Each atom in these rings starts with six pebbles, one per rigid-body freedom, and each independent bar covers one. A bond counts as five bars: lengths and angles are stiff, torsion is free. The panels show the closing bond's bars being tested in turn, after free pebbles have been drawn towards the end atoms. Acceptance takes seven there: six for the rigid motions, which no internal bar can remove, and one to pay.

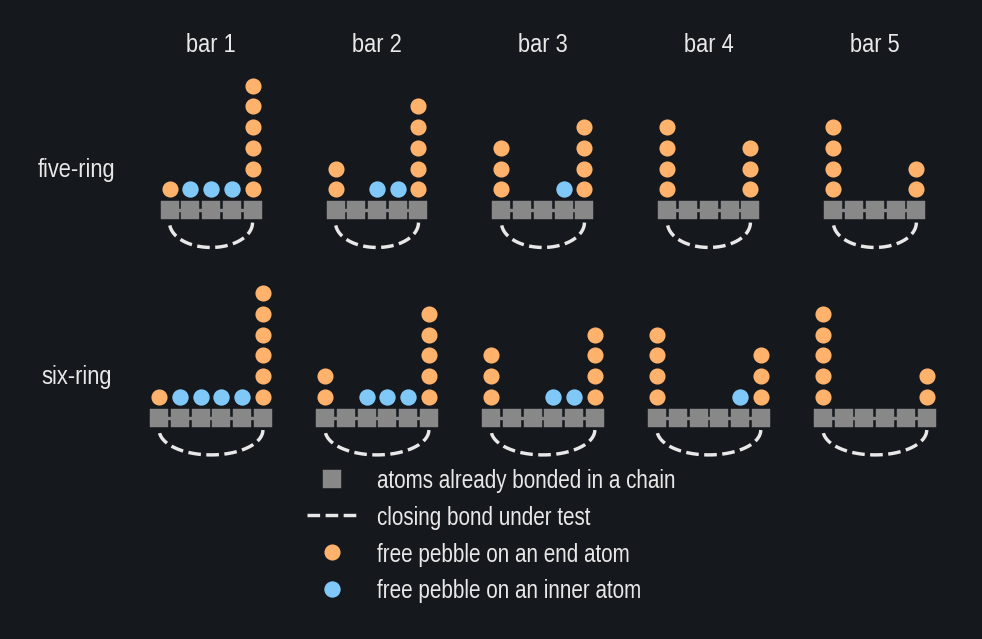

Follow the blue pebbles along each row. They are the reserve that refills the ends after each payment. Now count the orange ones under bar 5: one ring can pay, while the other has a redundant bar and is stressed.

**Prediction.** Let one inner atom in each ring lose its angular stiffness, as heating might cause. One bar disappears from the chain, and one more pebble is free from the start.

In the five-ring row, bars 1 to 4 should each show one more blue pebble, and bar 5 one more orange. The last bar is then accepted: the stress is gone, yet the ring stays rigid.

In the six-ring row, every panel should gain a blue pebble. The one under bar 5 is never spent. It is an internal motion, so for generic geometry the same broken angle that only relaxes the smaller ring makes the larger one flexible.